\section*{Limits and scaling of the coherent potential approximation}

\subsection*{The vanishing average t-matrix}

Take a lattice with one orbital per site and the Hamiltonian $H=K+\sum_i e_i|i\rangle\langle i|$, where the hopping matrix $K$ is real, symmetric and translation invariant. The site energies are independent random variables, equal to $e_A$ with probability $c$ and to $e_B$ with probability $1-c$, where $0<c<1$. Write $\delta=e_A-e_B>0$ and $e_{\rm av}=ce_A+(1-c)e_B$. Green functions are retarded, so a real energy $E$ means $E+i0$, and $F_0(E)=\langle0|(E-K)^{-1}|0\rangle$.

The effective medium replaces every $e_i$ by one complex self-energy $\Sigma(E)$. Its Green function $G=(E-\Sigma-K)^{-1}$ has the diagonal element $F=F_0(E-\Sigma)$. Define the density of states per site and spin by $\rho=-\mathrm{Im}\,F/\pi$ and the damping by $\Gamma=-\mathrm{Im}\,\Sigma$. An atom $X=A,B$ in this medium is a perturbation $e_X-\Sigma$, and summing repeated scattering from it gives
\begin{equation}
t_X=\frac{e_X-\Sigma}{1-(e_X-\Sigma)F}.
\end{equation}
The coherent potential approximation (CPA) requires $\langle t\rangle=ct_A+(1-c)t_B=0$. Multiplying by both denominators gives
\begin{equation}\label{cpa}
\Sigma=e_{\rm av}-(e_A-\Sigma)\,F\,(e_B-\Sigma).
\end{equation}
The Green function on the embedded atom is $F_X=F+Ft_XF$, so the same condition reads
\begin{equation}\label{avg}
F=cF_A+(1-c)F_B,\qquad F_X=\frac{1}{F^{-1}+\Sigma-e_X}.
\end{equation}
In Korringa--Kohn--Rostoker notation, put $m_X=E-e_X$, $m_c=E-\Sigma$ and $\tau_c=[(m_c-K)^{-1}]_{00}=F$. Then $\tau_X=\tau_c/[1+(m_X-m_c)\tau_c]$ equals $F_X$, and \eqref{avg} becomes $\tau_c=c\tau_A+(1-c)\tau_B$.

\begin{quote}
\textbf{Predict.} If $\langle t\rangle=0$ on each site, at which order in $t$ does the whole lattice first scatter on average?
\end{quote}

The averaged Green function is $G+G\langle T\rangle G$, where $T$ sums products $t_iG_{ij}t_jG_{jk}t_k\cdots$ over paths whose consecutive sites differ. By independence, a path that visits some site just once carries the factor $\langle t\rangle=0$. Every path with one, two or three scatterings has such a site. The first survivor is $i,j,i,j$:
\begin{equation}\label{fourth}
\langle T\rangle_{ij}=\langle t^2\rangle^2\,G_{ij}^3+O(t^5),\qquad i\ne j.
\end{equation}
The CPA sets $\langle T\rangle=0$, so the first terms it drops are of fourth order in $t$. From here on \eqref{cpa} is a premise.

\subsection*{Dimensional analysis}

Choose $e_{\rm av}=0$, so that $e_A=(1-c)\delta$ and $e_B=-c\delta$. With the variance $v=c(1-c)\delta^2$ and the asymmetry $w_0=(1-2c)\delta$, equation \eqref{cpa} becomes
\begin{equation}\label{quad}
\Sigma=F\,(v+w_0\Sigma-\Sigma^2).
\end{equation}
Assume that $K$ has the semi-elliptic density of states $\rho_0=2\sqrt{D^2-E^2}/(\pi D^2)$, of half-width $D$. Its Green function, on the branch that decays as $1/E$, satisfies
\begin{equation}\label{host}
F_0=\frac{2}{D^2}\left(E-\sqrt{E^2-D^2}\right),\qquad E=\frac1{F_0}+\frac{D^2}{4}F_0.
\end{equation}

\begin{quote}
\textbf{Predict.} How many dimensionless parameters fix the shape of the spectrum?
\end{quote}

There are two, $c$ and $\lambda=\delta/D$. Multiplying $E$, $\delta$ and $D$ by a common factor multiplies $\Sigma$ by that factor and divides $F$ by it. Hence $\Sigma/D$ and $DF$ are functions of $E/D$, $\lambda$ and $c$, and each crossover is a curve in the $(c,\lambda)$ plane. Since $\rho_0$ is even, exchanging $c$ with $1-c$ reflects the spectrum about $E=0$, which turns results for $A$ into results for $B$.

Introduce $w=F^{-1}+\Sigma$. Equation \eqref{host} at the argument $E-\Sigma$ gives $w=E-D^2F/4$, so $\rho=4\,\mathrm{Im}\,w/(\pi D^2)$. Equation \eqref{avg} then gives the solution in parametric form:
\begin{equation}\label{param}
E=w+\frac{D^2}{4}\left[\frac{c}{w-e_A}+\frac{1-c}{w-e_B}\right],\qquad
\Sigma=\frac{v}{w-w_0}.
\end{equation}
The second relation follows because the bracket, which is $F$, equals $(w-w_0)/[w(w-w_0)-v]$. The first is a cubic for $w$. For $\mathrm{Im}\,E>0$ no root can be real, and at large $|E|$ one root lies in the upper half-plane and two in the lower. That single upper root is the retarded solution.

\subsection*{Weak scattering}

\begin{quote}
\textbf{Predict.} For $\lambda\ll1$, which power of $\delta$ leads in $\Sigma$, and at which concentration does the next power vanish?
\end{quote}

Iterating \eqref{quad} gives $\Sigma=vF+w_0vF^2+O(\delta^4)$. Replacing $F$ by $F_0(E)$ changes this at order $\delta^4$, provided $|\Sigma|$ is small compared with the distance from $E$ to the branch points $\pm D$. With the energy origin restored for this one formula,
\begin{equation}\label{weak}
\Sigma=e_{\rm av}+c(1-c)\delta^2F_0+c(1-c)(1-2c)\delta^3F_0^2+O(\delta^4),
\end{equation}
where $F_0$ is taken at $E-e_{\rm av}$. Since $t=O(\delta)$, the term \eqref{fourth} alters neither the square nor the cube.

Inside the band $|F_0|=2/D$. The branch-point condition is therefore $D-|E|\gg2v/D$, and the cubic term has $2|1-2c|\lambda$ times the modulus of the quadratic one. They cross at $\lambda=1/(2|1-2c|)$. At the band centre $F_0=-2i/D$, so the quadratic term is a damping $2v/D$ and the cubic term is a real shift $-4w_0v/D^2$.

At $c=1/2$ the cubic term vanishes. Equation \eqref{param} at $E=0$ then has the root $w=\tfrac{i}{2}\sqrt{D^2-\delta^2}$ for $\lambda<1$, which gives
\begin{equation}
\Gamma(0)=\frac{D\lambda^2}{2\sqrt{1-\lambda^2}}
=\frac{D\lambda^2}{2}\left(1+\frac{\lambda^2}{2}+\cdots\right),\qquad
\rho(0)=\frac{2\sqrt{1-\lambda^2}}{\pi D}.
\end{equation}
As $\lambda\to1$ the damping diverges and the density of states at the centre vanishes.

\subsection*{Two thresholds}

\begin{quote}
\textbf{Predict.} Do the opening of a gap and the divergence of $\Sigma$ still coincide when $c\ne1/2$?
\end{quote}

The imaginary part of \eqref{param} is
\begin{equation}
\mathrm{Im}\,E=(1-h)\,\mathrm{Im}\,w,\qquad
h=\frac{D^2}{4}\left[\frac{c}{|w-e_A|^2}+\frac{1-c}{|w-e_B|^2}\right].
\end{equation}
For real $E$, either $h=1$ with $\mathrm{Im}\,w>0$, which is a band, or $w$ is real with $dE/dw=1-h\ge0$. Band edges are thus the real solutions of $h=1$. One lies below $e_B$ and one above $e_A$. Between the two levels $h$ is convex, with its minimum at $(e_A-w)/(w-e_B)=[c/(1-c)]^{1/3}$. The minimum value is $[c^{1/3}+(1-c)^{1/3}]^3/(4\lambda^2)$, and a gap opens when it falls below 1, that is, for $\lambda$ above
\begin{equation}\label{split}
\lambda_c=\tfrac12\left[c^{1/3}+(1-c)^{1/3}\right]^{3/2}.
\end{equation}
This threshold has its maximum, 1, at $c=1/2$. For small $c$ it is $\tfrac12[1+\tfrac32c^{1/3}+O(c^{2/3})]$.

The self-energy diverges at $w=w_0$, where $F=0$, $E=w_0$ and $h=D^2/(4v)$. This point belongs to the retarded solution when $h<1$, so a pole exists for $\lambda$ above $\lambda_p$:
\begin{equation}\label{pole}
\lambda_p=\frac{1}{2\sqrt{c(1-c)}},\qquad
\Sigma\simeq\frac{v-D^2/4}{E-w_0}\quad(E\to w_0).
\end{equation}
The residue is $v\,dE/dw$ at $w_0$. Since $w_0$ lies between the levels, $h(w_0)$ cannot be less than the minimum of $h$, and $\lambda_p\ge\lambda_c$. Equality needs $c/(1-c)=[c/(1-c)]^{1/3}$, or $c=1/2$. At other concentrations there is a range of $\lambda$ with a gap and no pole.

The figure compares the gap threshold $\lambda_c$ with the pole threshold $\lambda_p$ in the $(c,\lambda)$ plane: below both curves there is one band, between them a gap without a pole, and above both a gap with a pole. The curves touch only at $c=1/2$, and toward either pure limit $\lambda_c$ falls while $\lambda_p$ diverges. The horizontal line, $\lambda=1.33$, belongs to the parameters assumed below for Ag--Pd; it lies above $\lambda_c$ at every concentration, but above $\lambda_p$ only for $c$ between 0.169 and 0.831.

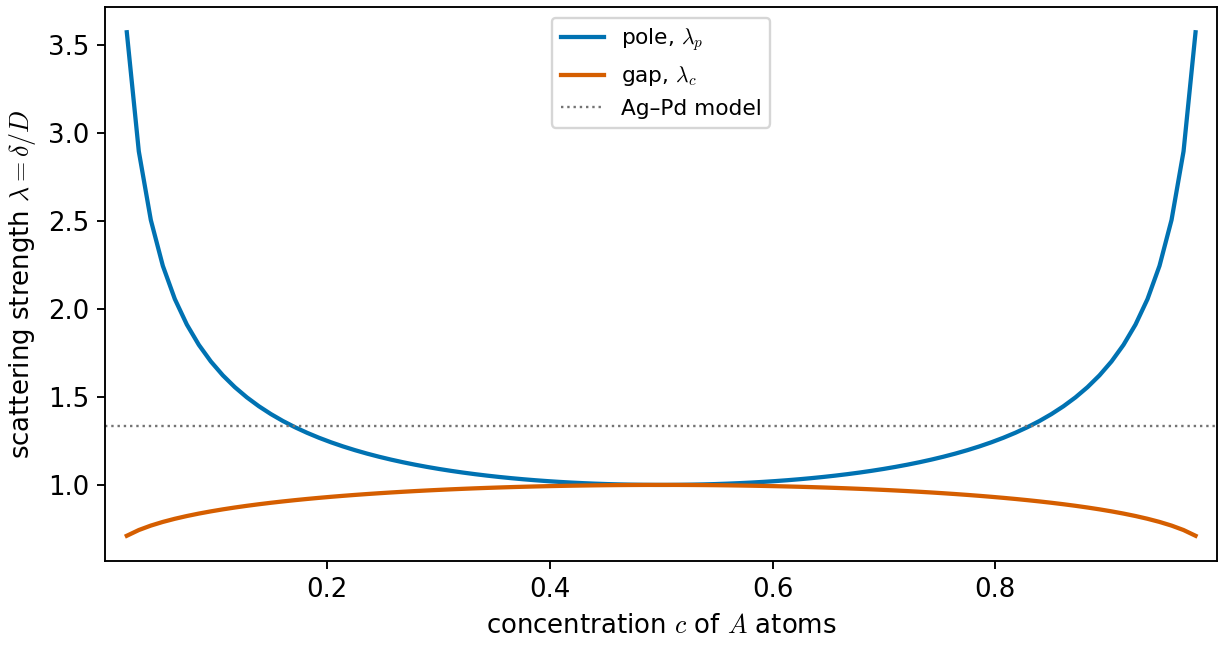

Just above threshold at $c=1/2$, expand \eqref{param} as $E\simeq(1-\lambda^{-2})w-4w^3/(\lambda^4D^2)$. Its extrema lie at $w^2\simeq D^2(\lambda-1)/6$, so the gap grows as
\begin{equation}
E_g\simeq\frac43\sqrt{\frac23}\;D\,(\lambda-1)^{3/2}.
\end{equation}

\subsection*{Split bands}

\begin{quote}
\textbf{Predict.} For $\lambda\gg1$, does the width of the $A$ band scale as $D$, $cD$ or $\sqrt c\,D$? Does its damping keep growing with $\delta$?
\end{quote}

Put $w=e_A+u$ in \eqref{param} and expand $1/(\delta+u)$ to first order in $u$:
\begin{equation}\label{sub}
E-E_A\simeq Zu+\frac{cD^2}{4u},\qquad
E_A=e_A+\frac{(1-c)D^2}{4\delta},\qquad
Z=1-\frac{1-c}{4\lambda^2}.
\end{equation}
The premises are $Z>0$, $|u|\ll\delta$, and that the first dropped term, $(1-c)D^2u^2/(4\delta^3)$, is small compared with $Zu$. Solving the quadratic for $u$ gives a semi-ellipse of half-width $W_A$:
\begin{equation}\label{width}
\rho=\frac{2\sqrt{W_A^2-(E-E_A)^2}}{\pi D^2Z},\qquad W_A=D\sqrt{cZ}.
\end{equation}
Its area is $c$, one state per $A$ atom. Throughout this band $|u|=b$, with $b=\tfrac12D\sqrt{c/Z}$. The dropped term shifts both edges equally, by an amount of order $D\lambda^{-3}$, so at fixed $c$
\begin{equation}\label{wlarge}
W_A=D\sqrt c\left[1-\frac{1-c}{8\lambda^2}+O(\lambda^{-4})\right].
\end{equation}
The square root agrees with a count of hops. The second moment of $\rho_0$ is $\sum_jK_{0j}^2=D^2/4$, and keeping just the hops that end on $A$ sites leaves $cD^2/4$ on average.

The $B$ band follows by reflection, with centre $e_B-cD^2/(4\delta)$ and leading half-width $D\sqrt{1-c}$. The distance between the inner edges is
\begin{equation}\label{gap}
E_g=\delta-D\left(\sqrt c+\sqrt{1-c}\right)+\frac{D^2}{4\delta}+O(D\lambda^{-2}).
\end{equation}
The third term is the repulsion of the two band centres, and it is independent of $c$.

At $E=E_A$, equation \eqref{sub} gives $u=ib$, and $w-w_0=c\delta+u$. The damping there is
\begin{equation}\label{damp}
\Gamma_A\simeq\frac{vb}{c^2\delta^2+b^2}
=\frac{(1-c)D}{2\sqrt c}\left[1+\frac{1-c}{8\lambda^2}-\frac{1}{4c\lambda^2}+O(\lambda^{-4})\right].
\end{equation}
It saturates at a value set by $D$ and $c$. For small $c$, saturation needs $4c\lambda^2\gg1$, a stronger condition than the $\lambda\gg1$ that suffices for the width.

\subsection*{The dilute limit}

\begin{quote}
\textbf{Predict.} The saturated damping diverges as $c\to0$. What happens if $c\to0$ is taken first, at fixed $\lambda$?
\end{quote}

To first order in $c$, away from the band edges and from zeros of the denominator, \eqref{quad} gives
\begin{equation}
\Sigma\simeq\frac{c\,\delta^2F_0}{1-\delta F_0}.
\end{equation}
Above the host band $F_0$ falls from $2/D$ to zero. The denominator therefore has a zero there if $\lambda>1/2$, and \eqref{host} places this bound state of a single impurity at $E_b=\delta+D^2/(4\delta)$.

Because $b\propto\sqrt c$, equation \eqref{sub} also holds for small $c$ at fixed $\lambda>1/2$. It broadens the level into a band centred at $E_b+O(c)$, with half-width $D\sqrt{c\,(1-1/(4\lambda^2))}$ at leading order. Near $\lambda=1/2$, the dropped term relative to $Zu$ is of order $\sqrt c/Z^{3/2}$, with $Z\simeq4(\lambda-\tfrac12)$. The premise becomes $\lambda-\tfrac12\gg c^{1/3}$, the scale already found in \eqref{split}.

In the first form of \eqref{damp}, $b^2$ now dominates $c^2\delta^2$, so
\begin{equation}
\Gamma_A\simeq2D\lambda^2\sqrt{cZ}\to0\qquad(c\to0).
\end{equation}
The limits $c\to0$ and $\lambda\to\infty$ do not commute. At large $\lambda$ the damping rises as $c^{1/2}$ and then falls as $c^{-1/2}$, with the crossover at $b=c\delta$, or $c\simeq1/(4\lambda^2)$. For $\lambda>1$, the pole \eqref{pole} exists in the interval $c_p<c<1-c_p$, where
\begin{equation}\label{cp}
c_p=\tfrac12\left(1-\sqrt{1-\lambda^{-2}}\right)=\frac1{4\lambda^2}+O(\lambda^{-4}).
\end{equation}
The crossover in the damping and the appearance of the pole thus coincide at leading order.

\subsection*{Numbers for a model of Ag--Pd}

Represent Ag--Pd by this one-band model, with $A$ standing for Pd and $B$ for Ag. Assume a half-width $D=1.5$ eV and a Pd level lying $\delta=2$ eV above the Ag level. Both are assumed parameters, so the results below are the model's. They give $\lambda=1.33$.

\begin{quote}
\textbf{Predict.} At which Pd fractions is the model band split, and at which does $\Sigma$ have a pole?
\end{quote}

Since $\lambda>1\ge\lambda_c$, the band is split at every concentration. By \eqref{cp}, the pole exists for $c$ between 0.169 and 0.831. In the table, $E_g$ and $W_A$ come from solving $h=1$ numerically and inserting the roots in \eqref{param}. All energies are in eV.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$c$ & $D\lambda_c$ & $D\lambda_p$ & $E_g$ & $W_A$ & $D\sqrt{cZ}$ & $D\sqrt c$\\
\hline
0.05 & 1.18 & 3.44 & 0.518 & 0.312 & 0.312 & 0.335\\
0.25 & 1.43 & 1.73 & 0.318 & 0.707 & 0.709 & 0.750\\
0.5 & 1.50 & 1.50 & 0.267 & 1.02 & 1.02 & 1.06\\
\hline
\end{tabular}
\end{center}

The first row has a gap without a pole. In all three rows \eqref{width} reproduces the half-width within 1 percent. At $c=0.25$ the pole lies 1 eV above $e_{\rm av}$, with residue 0.188 eV$^2$.

\begin{quote}
\textbf{Predict.} At $c=0.25$, are the gap and the damping as close to their leading large-$\lambda$ forms as the width is?
\end{quote}

They are not. The first two terms of \eqref{gap} predict an overlap of 0.0490 eV. Adding the repulsion, 0.281 eV, turns this into a gap of 0.232 eV, against the numerical 0.318 eV. The saturated damping is 1.12 eV, whereas the first form of \eqref{damp} gives 0.730 eV and the cubic \eqref{param} at $E=E_A$ gives 0.722 eV. The correction $(1-c)/(8\lambda^2)$ in the width \eqref{wlarge} is 0.0527, while the term $1/(4c\lambda^2)$ in the damping is 0.562, more than ten times larger.